# Fluctuation theorems for the generalised Langevin equation

## 1. Premises and conventions

A particle of mass $m$, position $x$ and velocity $v=\dot x$ moves in a potential $U(x,\lambda)$. The control parameter $\lambda(t)$ is prescribed for $0\le t\le t_f$. Write $\beta=1/kT$, $\lambda_0=\lambda(0)$ and $\lambda_f=\lambda(t_f)$.

$$m\dot v=-\partial_xU(x,\lambda(t))-\int_0^tK(t-s)\,v(s)\,ds+\xi(t) \tag{1}$$

- **Noise.** $\xi$ is Gaussian with zero mean and $\langle\xi(t)\xi(s)\rangle=kT\,K(|t-s|)$. As a covariance, $K(|t|)$ is positive definite. It is also taken to be continuous.
- **Start.** $(x_0,v_0)$ has density proportional to $e^{-\beta[mv^2/2+U(x,\lambda_0)]}$ and is independent of $\xi$. Section 2 shows that this describes a bath equilibrated with the particle.
- **Regularity.** $\lambda$ is continuous and piecewise continuously differentiable. $U$ is continuously differentiable, and $\partial_xU$ is Lipschitz in $x$ with one constant $L$ for all $\lambda$ used. $Z_S(\lambda)=\int dx\,e^{-\beta U(x,\lambda)}$ is finite. $U$ is even under time reversal (no magnetic force).
- **Work done on the system.**

$$W=\int_0^{t_f}\dot\lambda\,\partial_\lambda U(x(t),\lambda(t))\,dt,\qquad \Delta F=-kT\ln\frac{Z_S(\lambda_f)}{Z_S(\lambda_0)} \tag{2}$$

The forward process F uses $\lambda(t)$. The reverse process R uses $\lambda(t_f-t)$ and starts equilibrated at $\lambda_f$.

**Claim.** For every continuous $g\ge0$ of compact support,

$$\left\langle g(W)\,e^{-\beta(W-\Delta F)}\right\rangle_F=\langle g(-W)\rangle_R . \tag{3}$$

This is the Crooks relation. Where work densities exist it reads $P_F(W)=e^{\beta(W-\Delta F)}P_R(-W)$. Letting $g$ increase to 1 gives, by monotone convergence, the Jarzynski equality

$$\left\langle e^{-\beta W}\right\rangle_F=e^{-\beta\Delta F}. \tag{4}$$

## 2. A finite harmonic bath gives equation (1)

Take oscillators with spring constants $k_i>0$, frequencies $\omega_i>0$ and masses $m_i=k_i/\omega_i^2$:

$$H=\frac{p^2}{2m}+U(x,\lambda)+\sum_i\left[\frac{p_i^2}{2m_i}+\frac{k_i}{2}(q_i-x)^2\right]. \tag{5}$$

The stretch $\rho_i=q_i-x$ obeys $\ddot\rho_i+\omega_i^2\rho_i=-\dot v$. Its solution is

$$\rho_i(t)=\rho_i(0)\cos\omega_it+\frac{p_i(0)}{m_i\omega_i}\sin\omega_it-\int_0^t\cos\omega_i(t-s)\,v(s)\,ds. \tag{6}$$

To check, differentiate the last term twice: it gives $-\dot v(t)+\omega_i^2\int_0^t\cos\omega_i(t-s)v(s)ds$, as required. At $t=0$ the first derivative is $p_i(0)/m_i-v(0)=\dot\rho_i(0)$.

The bath force on the particle is $\sum_ik_i\rho_i$. Inserting (6) yields (1) with

$$K(t)=\sum_ik_i\cos\omega_it,\qquad \xi(t)=\sum_ik_i\left[\rho_i(0)\cos\omega_it+\frac{p_i(0)}{m_i\omega_i}\sin\omega_it\right]. \tag{7}$$

Let particle and bath start in the joint canonical state $e^{-\beta H}/Z$. In the variables $(x,p,\rho_i,p_i)$ this density factorises. Hence $\xi$ is Gaussian, has zero mean and is independent of $(x_0,v_0)$. With $\langle\rho_i^2\rangle=kT/k_i$, $\langle p_i^2\rangle=m_ikT$ and $m_i\omega_i^2=k_i$,

$$\langle\xi(t)\xi(s)\rangle=kT\sum_ik_i(\cos\omega_it\cos\omega_is+\sin\omega_it\sin\omega_is)=kT\,K(t-s). \tag{8}$$

All premises of Section 1 are met.

## 3. Crooks relation for the finite bath

**Partition function.** Shifting $q_i\to\rho_i$ removes $x$ from the bath integral. So $Z(\lambda)=Z_S(\lambda)\,Z_0$, with $Z_0$ independent of $\lambda$, and

$$e^{\beta\Delta F}=Z(\lambda_0)/Z(\lambda_f). \tag{9}$$

**Work as an energy difference.** Along Hamilton's equations $dH/dt=\partial_tH=\dot\lambda\,\partial_\lambda U$. With $\Gamma=(x,p,q_i,p_i)$,

$$W=H(\Gamma_f,\lambda_f)-H(\Gamma_0,\lambda_0). \tag{10}$$

**Change of variables.** By Liouville's theorem $d\Gamma_0=d\Gamma_f$. Use (9), then (10):

$$\begin{aligned}
\left\langle g(W)e^{-\beta(W-\Delta F)}\right\rangle_F
&=\int d\Gamma_0\,\frac{e^{-\beta H(\Gamma_0,\lambda_0)}}{Z(\lambda_0)}\,g(W)\,e^{-\beta W}\,\frac{Z(\lambda_0)}{Z(\lambda_f)}\\
&=\int d\Gamma_f\,\frac{e^{-\beta H(\Gamma_f,\lambda_f)}}{Z(\lambda_f)}\,g(W).
\end{aligned} \tag{11}$$

**Time reversal.** $H$ is even in the momenta. Flipping all momenta in $\Gamma_f$ and running the protocol backwards therefore retraces the trajectory. By (10) the work on the retraced path is $-W$. The flip preserves volume and $H$, so the last integral averages over the canonical start of R. It equals $\langle g(-W)\rangle_R$, which is (3).

## 4. From finite baths to a general kernel

By Bochner's theorem a continuous positive definite $K$ has the form

$$K(t)=\int_{[0,\infty)}\cos\omega t\;d\mu(\omega),\qquad \mu\ge0,\quad \mu([0,\infty))=K(0). \tag{12}$$

**Discretise.** Cut $[0,\Omega)$ into cells of width $\delta$, each represented by its upper edge. Represent $[\Omega,\infty)$ by $\Omega$. Let $r(\omega)>0$ be the representative of $\omega$, and let $k_i$ be the $\mu$-mass of cell $i$; cells of zero mass are dropped. This is a finite bath with kernel $K_n(t)=\int\cos(r(\omega)t)\,d\mu$.

**Couple the noises.** Let $A,B$ be independent Gaussian random measures with zero mean and variance $\mu$. Then

$$\xi(t)=\sqrt{kT}\int(\cos\omega t\,dA+\sin\omega t\,dB) \tag{13}$$

has covariance $kT\,K$. Replacing $\omega$ by $r(\omega)$ in the integrand gives $\xi_n$ with covariance $kT\,K_n$. For $0\le t\le t_f$, using $1-\cos z\le z^2/2$ in the narrow cells and $1-\cos z\le2$ in the last,

$$\langle|\xi_n-\xi|^2\rangle=2kT\int\left[1-\cos((r-\omega)t)\right]d\mu\le kT\left[\delta^2t_f^2K(0)+4\mu([\Omega,\infty))\right], \tag{14}$$

$$|K_n(t)-K(t)|\le\delta\,t_fK(0)+2\mu([\Omega,\infty)). \tag{15}$$

Both bounds vanish for $\Omega\to\infty$, $\delta\to0$.

**Compare trajectories.** Start both from the same $(x_0,v_0)$ and set $D=|x_n-x|+|v_n-v|$. Subtract the integrated equations of motion and use $|K_n|\le K(0)$:

$$D(t)\le\varepsilon_n+c\int_0^tD(s)\,ds,\qquad c=1+\frac{L+K(0)t_f}{m}, \tag{16}$$

$$\varepsilon_n=\frac1m\left[\int_0^{t_f}|\xi_n-\xi|\,dt+t_f^2\,\sup|K_n-K|\,\sup|v|\right]. \tag{17}$$

Grönwall's inequality gives $D\le\varepsilon_ne^{ct_f}$. By (14) and (15), $\varepsilon_n\to0$ in probability. Since $\partial_\lambda U$ is continuous, $W_n\to W$ in probability. The same holds for R.

**Pass to the limit.** Relation (3) holds for each $n$ with the same $\Delta F$, because $\Delta F$ contains $Z_S$ and no bath quantity. For $g$ of compact support both averaged functions are bounded and continuous in $W$. Their averages converge, and (3) holds for $K$. Then (4) follows as in Section 1.

## 5. Dragged harmonic trap

Let $U=\frac{\kappa}{2}(x-\lambda)^2$ with $\kappa>0$ and $\lambda(0)=0$. Translation of $x$ shows that $Z_S$ is independent of $\lambda$, so $\Delta F=0$. The work is

$$W=-\kappa\int_0^{t_f}\dot\lambda\,(x-\lambda)\,dt. \tag{18}$$

**Gaussian law.** Equation (1) is now linear, so $x(t)$ is a deterministic part plus a linear functional of the Gaussian data $(x_0,v_0,\xi)$. Hence $W$ is Gaussian, with variance $\sigma_W^2$. Its exponential average in (4) gives

$$1=\left\langle e^{-\beta W}\right\rangle=e^{-\beta\langle W\rangle+\beta^2\sigma_W^2/2}\quad\Longrightarrow\quad\boxed{\sigma_W^2=2kT\,\langle W\rangle}. \tag{19}$$

**Variance from the correlation function.** The deviation $\delta x=x-\langle x\rangle$ obeys (1) with the trap fixed at $0$ and an equilibrium start. It is stationary: the canonical state of each finite bath is invariant, and covariances pass to the limit of Section 4. Let $C(t)=\langle\delta x(t)\delta x(0)\rangle$. Multiply the equation for $\delta x$ by $\delta x(0)$ and average. The noise term drops out:

$$m\ddot C+\int_0^tK(t-s)\dot C(s)\,ds+\kappa C=0,\qquad C(0)=\frac{kT}{\kappa},\quad\dot C(0)=0. \tag{20}$$

Write $C=(kT/\kappa)\chi$ with $\chi(0)=1$. From (18),

$$\sigma_W^2=\kappa\,kT\int_0^{t_f}\!\!\int_0^{t_f}\dot\lambda(t)\dot\lambda(s)\,\chi(|t-s|)\,ds\,dt. \tag{21}$$

**Mean from the averaged equation.** Denote Laplace transforms by hats. They exist for large $s$, since $K$ is bounded and solutions grow at most exponentially. Equation (20) and the average of (1) give

$$\hat\chi=\frac{ms+\hat K}{ms^2+s\hat K+\kappa},\qquad \widehat{\langle x\rangle}=\frac{\kappa\hat\lambda}{ms^2+s\hat K+\kappa}=\hat\lambda-\hat\chi\,s\hat\lambda. \tag{22}$$

Inverting, $\langle x\rangle-\lambda=-\int_0^t\chi(t-s)\dot\lambda(s)ds$, and so

$$\langle W\rangle=\kappa\int_0^{t_f}dt\,\dot\lambda(t)\int_0^tds\,\dot\lambda(s)\,\chi(t-s). \tag{23}$$

The square in (21) is twice the triangle in (23). This confirms (19) without the Jarzynski equality.

**Symmetry.** The reverse protocol has velocity $-\dot\lambda(t_f-t)$, which leaves (21) and (23) unchanged. So $P_R=P_F=P$, and for $\langle W\rangle>0$ the Crooks relation becomes $P(W)=e^{\beta W}P(-W)$.

## 6. Maxwell fluid

A single exponential kernel is

$$K(t)=K_0e^{-t/\tau},\qquad \gamma=\int_0^\infty K\,dt=K_0\tau. \tag{24}$$

Its measure in (12) has the density $\frac2\pi\int_0^\infty K\cos\omega t\,dt=\frac{2}{\pi}\frac{K_0\tau}{1+\omega^2\tau^2}\ge0$. The premises on $K$ hold.

**Markov embedding.** Attach to the particle a spring $K_0$ with stretch $r$, and let the other end have friction $\gamma$. With unit white noise $\eta$,

$$m\dot v=-\kappa(x-\lambda)-K_0r,\qquad \dot r=v-\frac r\tau-\sqrt{\frac{2kT}{\gamma}}\,\eta . \tag{25}$$

Solving for $r$ reproduces (1) with kernel (24) and

$$\xi(t)=-K_0r(0)e^{-t/\tau}+K_0\sqrt{\frac{2kT}{\gamma}}\int_0^te^{-(t-s)/\tau}\eta(s)\,ds. \tag{26}$$

An equilibrated bath has $\langle r(0)^2\rangle=kT/K_0$, with $r(0)$ independent of $(x_0,v_0)$. The first term of (26) then contributes $kTK_0e^{-(t+s)/\tau}$ to the covariance. The second contributes $kTK_0[e^{-|t-s|/\tau}-e^{-(t+s)/\tau}]$. The sum is $kT\,K(|t-s|)$. A start with $r(0)=0$ would leave the second part alone and violate the noise premise.

**Response function.** Insert $\hat K=K_0\tau/(1+s\tau)$ in (22). With $\sigma=s\tau$, $a=\kappa\tau^2/m$ and $b=K_0\tau^2/m$,

$$\hat\chi=\tau\,\frac{\sigma^2+\sigma+b}{\sigma^3+\sigma^2+(a+b)\sigma+a}. \tag{27}$$

Set $\sigma=-p$ in the denominator. Real roots obey

$$f(p)=p^3-p^2+(a+b)p-a=0. \tag{28}$$

Here $f(0)=-a<0$ and $f(1)=b>0$, so there is a root with $0<p<1$. The denominator factorises as $(\sigma+p)(\sigma^2+2g\sigma+q)$ with $g=(1-p)/2$ and $q=a/p$. For $a>1/4$ we have $q>a>1/4>g^2$, so $\nu=\sqrt{q-g^2}$ is real. Partial fractions give, with $\theta=t/\tau$,

$$\chi=A_1e^{-p\theta}+e^{-g\theta}\left(A_2\cos\nu\theta+A_3\sin\nu\theta\right), \tag{29}$$

$$A_1=\frac{p^2-p+b}{p^2-2gp+q},\qquad A_2=1-A_1,\qquad A_3=\frac1\nu\left[\frac{b-A_1q}{p}-gA_2\right]. \tag{30}$$

For constant speed, $\lambda=ut$, equation (23) becomes

$$\langle W\rangle=\kappa u^2\tau^2J,\qquad J=\int_0^{t_f/\tau}\left(\frac{t_f}{\tau}-\theta\right)\chi(\theta)\,d\theta. \tag{31}$$

## 7. Numerical illustration

Model system: an abrasive particle in a polishing slurry, with the slurry treated as a Maxwell fluid. The assumed parameters are $m=$ 10⁻¹¹ kg, $\kappa=$ 10⁻⁴ N/m, $K_0=$ 2 × 10⁻⁴ N/m and $\tau=$ 0.002 s. The trap moves at $u=$ 2000 nm/s for $t_f=$ 0.01 s at 300 K.

**Response.** The friction coefficient is $\gamma=$ 4.00 × 10⁻⁷ kg/s. The scaled stiffnesses are $a=$ 40 and $b=$ 80, so $a>1/4$ holds. Equations (28)–(30) give:

| Quantity | Value |
|---|---|
| $p$ | 0.334 |
| $g$ | 0.333 |
| $\nu$ | 10.9 |
| $A_1$ | 0.667 |
| $A_2$ | 0.333 |
| $A_3$ | 0.0305 |

**Work.** Equation (31) gives $J=$ 5.15. Hence $\langle W\rangle=$ 8.24 × 10⁻²¹ J, which is 1.99 $kT$. By (19) the standard deviation is $\sigma_W=\sqrt{2kT\langle W\rangle}=$ 1.99 $kT$.

**Negative work.** For a Gaussian with mean $\langle W\rangle$ and variance $2kT\langle W\rangle$,

$$\mathrm{Prob}(W<0)=\frac12\,\mathrm{erfc}\left(\frac12\sqrt{\frac{\langle W\rangle}{kT}}\right). \tag{32}$$

The model value is 0.159. The Crooks relation gives the same probability as $\int_0^\infty e^{-\beta W}P(W)\,dW$: each negative value $-W$ carries the density of $+W$ reduced by $e^{-\beta W}$.

How quickly does negative work become rare as the drag lasts longer? The figure shows the probability (32) against $t_f$ for the trap speed $u=$ 2000 nm/s, half of it and twice it, with $m=$ 10⁻¹¹ kg, $\kappa=$ 10⁻⁴ N/m, $K_0=$ 2 × 10⁻⁴ N/m, $\tau=$ 0.002 s and a temperature of 300 K held fixed. Each curve starts near 1/2 and falls as $t_f$ grows, and the faster the trap moves, the sooner it falls.

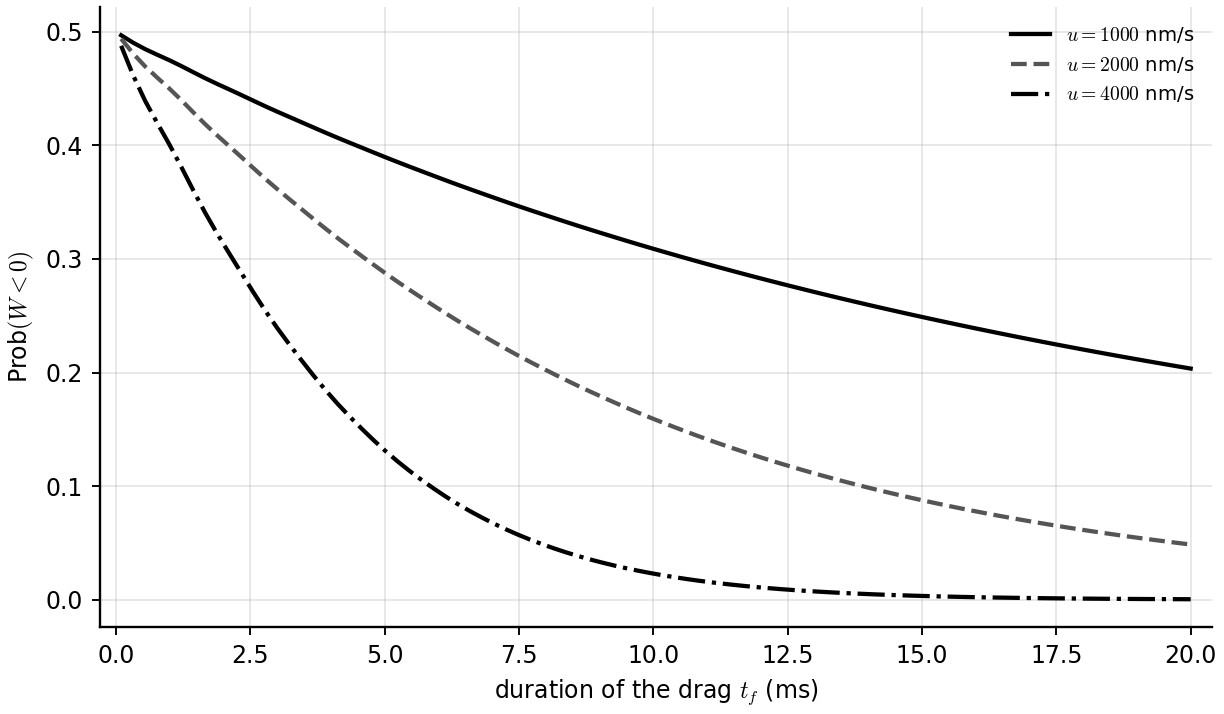

